Mobility tensor and Hall factor of three M valleys in a model of 4H-SiC

The model

Take three parabolic M valleys, each holding a third of the electron density n. The principal masses are m₁ and m₂ in the basal plane (x, y) and m₃ along c (z). The valleys' in-plane axes are rotated by θ = 0, 2π/3 and 4π/3. Transport is classical and linear in the electric field E, with one constant relaxation time τ.

With electron charge −e and μᵢ = eτ/mᵢ, a valley's steady drift velocity in a magnetic field B obeys

v = −μ(E + v × B),

where the tensor μ is diag(μ₁, μ₂, μ₃) in that valley's axes. The current density is j = −ne⟨v⟩ = σE, with ⟨…⟩ the average over valleys.

Solution for B along c

In the valley's axes, with D = 1 + μ₁μ₂B²,

v₁ = −(μ₁E₁ − μ₁μ₂BE₂)/D,
v₂ = −(μ₂E₂ + μ₁μ₂BE₁)/D,
v₃ = −μ₃E₃.

Rotation about c leaves D and the antisymmetric Hall terms unchanged. In the symmetric terms, cos²θ and sin²θ average to 1/2 and sinθ cosθ to zero. Hence

σxx = σyy = neμ⊥/D,
σyx = −σxy = neμ₁μ₂B/D,
σzz = neμ∥.

The zero-field mobility tensor is diag(μ⊥, μ⊥, μ∥), with

μ⊥ = (eτ/2)(1/m₁ + 1/m₂), μ∥ = eτ/m₃.

Define the Hall coefficient as R_H = Ey/(jx B) at jy = 0, and the Hall factor as r = −neR_H. Inverting σ gives

r = σyx ne/[B(σxx² + σyx²)] = 1 − (1 − r₀)/(1 + r₀μ₁μ₂B²),

r₀ = μ₁μ₂/μ⊥² = 4m₁m₂/(m₁ + m₂)².

For unequal in-plane masses r₀ < 1, and r rises from r₀ towards 1 as B grows.

Comparison with the general weak-field statement

For any equally populated valleys and any field direction, one iteration of the drift equation gives, to first order in B,

j = ne(⟨μ⟩E − E × (⟨A⟩B)), A = (det μ)μ⁻¹.

When both averaged tensors are diagonal, B along z gives r = ⟨A⟩zz/(⟨μ⟩xx⟨μ⟩yy), and the other axes follow cyclically.

Here A = diag(μ₂μ₃, μ₁μ₃, μ₁μ₂) in each valley's axes, so ⟨A⟩ = diag(μ⊥μ∥, μ⊥μ∥, μ₁μ₂). For B along c this reproduces r₀. For B in the basal plane it gives r = μ⊥μ∥/(μ⊥μ∥) = 1.

If the common τ depends on kinetic energy ε alone, the relaxation-time Boltzmann equation gives the same drift equation for each energy shell. Shells are averaged, written {…}, with weight ε^(3/2)(−∂f/∂ε), where f is the Fermi function. The mobilities then contain {τ}, and both weak-field Hall factors are multiplied by {τ²}/{τ}². Their mass parts remain r₀ and 1.

Numbers

Assume m₁ = 0.58, m₂ = 0.31 and m₃ = 0.33 free-electron masses and a constant τ = 200 fs. The model gives

μ⊥ = 870.6 cm²/(V s),
μ∥ = 1066 cm²/(V s),
r₀ = 0.9080.

At B = 1 T along c, the closed form gives r = 0.9085.

In a weak-field Hall measurement on this model with B along c, taking 1/(e|R_H|) as the density overestimates n by 10.1 %. The Hall mobility |R_H|σxx is r₀μ⊥ = 790 cm²/(V s). The mobility μ∥, which governs a drift region carrying current along c, is 1.35 times that Hall mobility.

A plateau at r₀ extends to a few tesla in the curve of the Hall factor r against B along c, drawn for the masses above and τ = 200 fs. The Hall factor is halfway from r₀ to 1 only at B = (r₀μ₁μ₂)^(−1/2) = 12.7 T, so a measurement at 1 T carries nearly the full weak-field overestimate of n. Only well above the halfway field does r approach 1 in this classical model, so that 1/(e|R_H|) gives the true density.

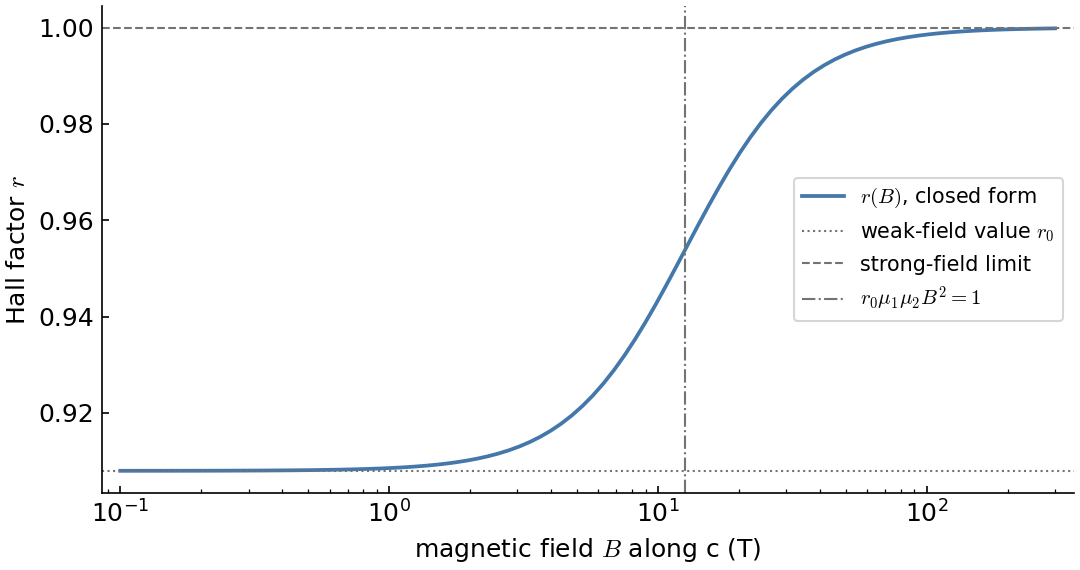

